# Why the peak misses the top of the arch

The sound-attenuation curves for the model ferroelectric are done. Frequency $\omega$ is fixed and temperature varies. Near the transition at $T_c$ the polarization responds more and more slowly, so its relaxation time $\tau$ grows. This is a mean-field model with strong coupling, not a particular crystal: slow sound meets only $r = 0.60$ of the stiffness that fast sound meets.

The wave number is $k = (\omega/v)\sqrt{w}$, with $v$ the speed of fast sound. The complex number $w$ holds the material's response, and the imaginary part of $k$ is the attenuation. On warming, $w$ travels along the blue arch in the left panel, from the right foot to the left.

What caught my eye is the dot marked 0.68. In the right panel it sits on the summit. In the left panel it sits a little past the top of the arch.

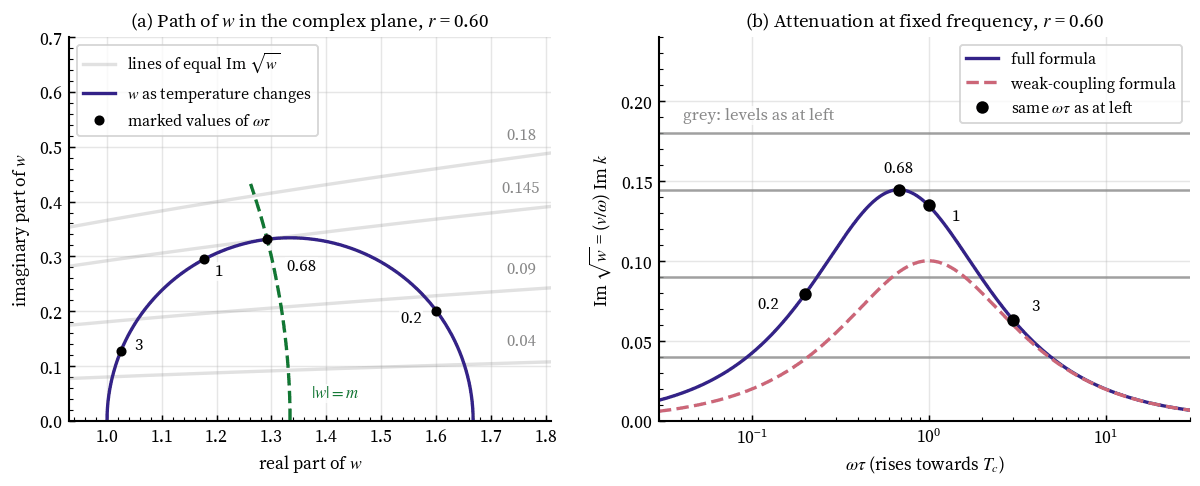

My explanation: the grey lines are the contours of a hillside, and they are tilted. Attenuation follows the height of $\sqrt{w}$, not of $w$. The path crosses the low contours twice, once going up and once coming down, and never reaches the 0.18 line. The best it can do is touch one contour without crossing it. Since the contours rise to the right, the touching point must lie where the arch also rises to the right, which is left of its top.

How steep is the tilt? Let $w$ have angle $\varphi$, seen from the origin (off the page to the left). Then $\sqrt{w}$ has angle $\varphi/2$. To stay on a contour, $\sqrt{w}$ may change only by a small real step $h$. That changes $w$ by $2h\sqrt{w}$, which points along $\sqrt{w}$. So each contour climbs at exactly half the angle of the point it passes through.

Now draw a triangle: origin, centre of the arch, touching dot.

- The angle at the origin is $\varphi$.
- The radius to the dot is perpendicular to the contour, so it leans left of vertical by $\varphi/2$. The angle at the centre is $90^\circ - \varphi/2$.
- What remains for the dot is $180^\circ - \varphi - (90^\circ - \varphi/2) = 90^\circ - \varphi/2$.

Two equal angles, so two equal sides. **The dot at the peak must be as far from the origin as the centre of the arch is.**

Quick test. I read the dot at about $(1.29,\ 0.33)$, so its distance is

$$\sqrt{1.29^2 + 0.33^2} \approx 1.33 .$$

The centre is halfway between the two feet of the arch, and the green dashed arc starts there. Reading that spot on the axis gives the same distance. The top of the arch would have failed: it is about 1.37 from the origin. So the green arc, labelled $|w| = m$, is just a compass swing about the origin, starting at the centre $m$. Where it cuts the blue path, the attenuation peaks.

The triangle should also give the height of the peak. The feet are at $1$ and $1/r = 1.667$, so $m = 1.333$ and the radius is $R = 0.333$. Cut the triangle in half from the origin:

$$\sin\frac{\varphi}{2} = \frac{R/2}{m} = 0.125, \qquad \text{Im}\sqrt{w} = \sqrt{m}\,\sin\frac{\varphi}{2} \approx 0.144 .$$

I checked this against the label of the grey line that the arch touches. It fits, with no calculus used.

One more thing, from the salmon curve on the right. The weak-coupling formula puts its peak at $\omega\tau = 1$, and the full one peaks earlier. I had put that down to one shift, but there are two, and they oppose each other. The imaginary part of $w$ itself is

$$\frac{(1-r)\,\omega\tau}{r^2 + (\omega\tau)^2},$$

which is largest at $\omega\tau = r$. So the top of the arch is at 0.60. Strong coupling drags the peak down from 1 to there, and the tilt of the contours then pushes it part of the way back, to 0.68.

For weaker coupling, $r$ approaches 1 and the arch shrinks towards the point $w = 1$. The angle $\varphi$ shrinks with it, the contour at the touching point flattens, and both shifts fade out together.